# Two-over-pi limit of a one-bit pixel: the large-$H$ assumption

**Conventions**

- The electron number $N$ is Poisson with mean $H$. There is no read noise and no dark signal.
- The bit is set when $N\ge q$, with probability $P$.
- Fisher information $J$ refers to $H$. A full count has $1/H$, so the bit keeps the fraction $\eta=HJ$.

With $q$ held fixed,

$$p\equiv\frac{dP}{dH}=\frac{e^{-H}H^{q-1}}{(q-1)!},\qquad \eta=\frac{Hp^2}{P(1-P)}.$$

After differentiation, set $q=H$ (integer).

## Where the assumption enters

Large $H$ is used twice:

- $p\to 1/\sqrt{2\pi H}$
- $P\to 1/2$

Together they give $\eta\to 2/\pi$. The first correction needs the next term of each.

## One integral for both terms

Integrating $dP/dH$ from zero mean gives $P=\int_0^H e^{-t}t^{q-1}dt/(q-1)!$. Put $q=H$ and $t=He^u$:

$$P=Hp\int_{-\infty}^{0}e^{-Hg(u)}\,du,\qquad g=e^u-1-u=\frac{u^2}{2}+\frac{u^3}{6}+\frac{u^4}{24}+\dots$$

Over all $u$ the same expression equals 1. The integrand is concentrated at $u\sim H^{-1/2}$, so expand around the Gaussian:

$$e^{-Hg}=e^{-Hu^2/2}\left[1-\frac{Hu^3}{6}-\frac{Hu^4}{24}+\frac{H^2u^6}{72}+\dots\right].$$

**Even terms** fix $p$ through the normalisation:

$$1=Hp\sqrt{\frac{2\pi}{H}}\left(1+\frac{1}{12H}+\dots\right)\;\Rightarrow\; p=\frac{1}{\sqrt{2\pi H}}\left(1-\frac{1}{12H}+\dots\right).$$

**Odd term** fixes the imbalance between $u<0$ and $u>0$:

$$2P-1=Hp\cdot 2\int_0^\infty\frac{Hu^3}{6}e^{-Hu^2/2}du+\dots=\frac{2p}{3}+\dots$$

## First correction

Use $4P(1-P)=1-(2P-1)^2$:

$$\eta=\frac{4Hp^2}{1-(2P-1)^2}=\frac{2}{\pi}\,\frac{1-\frac{1}{6H}+\dots}{1-\frac{2}{9\pi H}+\dots}$$

$$\boxed{\eta=\frac{2}{\pi}\left[1-\frac{1}{H}\left(\frac16-\frac{2}{9\pi}\right)+O(H^{-2})\right]}$$

The smaller slope $p$ lowers $\eta$. The imbalance of $P$ raises it, by less.

## Size at $H=200$, $q=200$

| Quantity | Value |
|---|---|
| $p$ | 0.028198 |
| $P$, Poisson sum | 0.50940 |
| $2/\pi$ | 0.636620 |
| $\eta$, first correction included | 0.636314 |
| $\eta$, Poisson sum | 0.636315 |

The first correction lowers the retained fraction by 0.0480 % of its limiting value.

## One threshold step higher

Take $q=H+1$ at the same $H$.

- The slope is $e^{-H}H^H/H!=p$, unchanged.
- The outcome $N=H$, of probability $p$, no longer sets the bit. Hence $P_1=P-p$ and $2P_1-1=-4p/3+\dots$

The same algebra gives

$$\eta_1=\frac{2}{\pi}\left[1+\frac{1}{H}\left(\frac{8}{9\pi}-\frac16\right)+O(H^{-2})\right].$$

The sign has flipped: at $H=200$ the first correction is now a gain of 0.0581 %, and the Poisson sum gives $\eta_1=0.636989$. So $2/\pi$ is the limit for $H\to\infty$, not an upper bound at finite $H$.

From which side does each threshold approach $2/\pi$, and how far down in $H$ does the first correction hold? The plot shows the retained fraction against $H$ for $q=H$ and $q=H+1$, with the full Poisson result continued smoothly between integer $H$. The fraction for $q=H$ rises to the limit from below and that for $q=H+1$ falls to it from above, while the first correction separates visibly from the full result only at a mean of a few electrons or less.

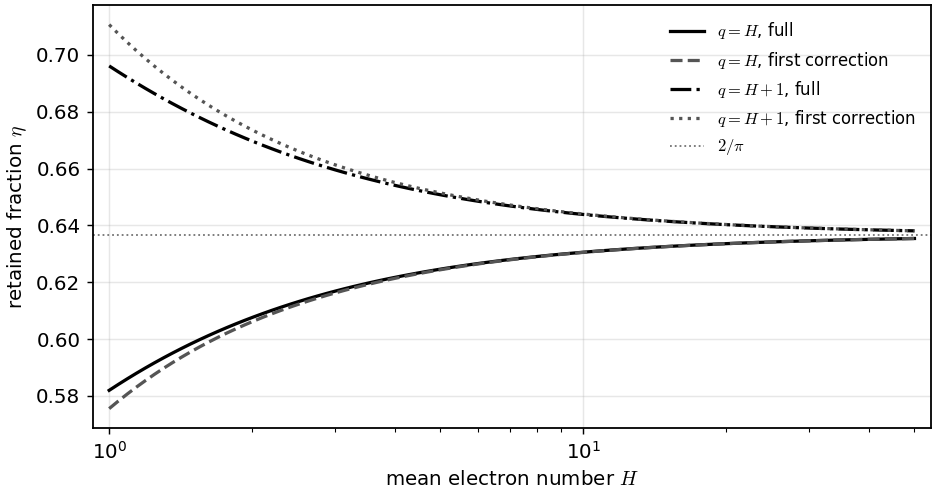

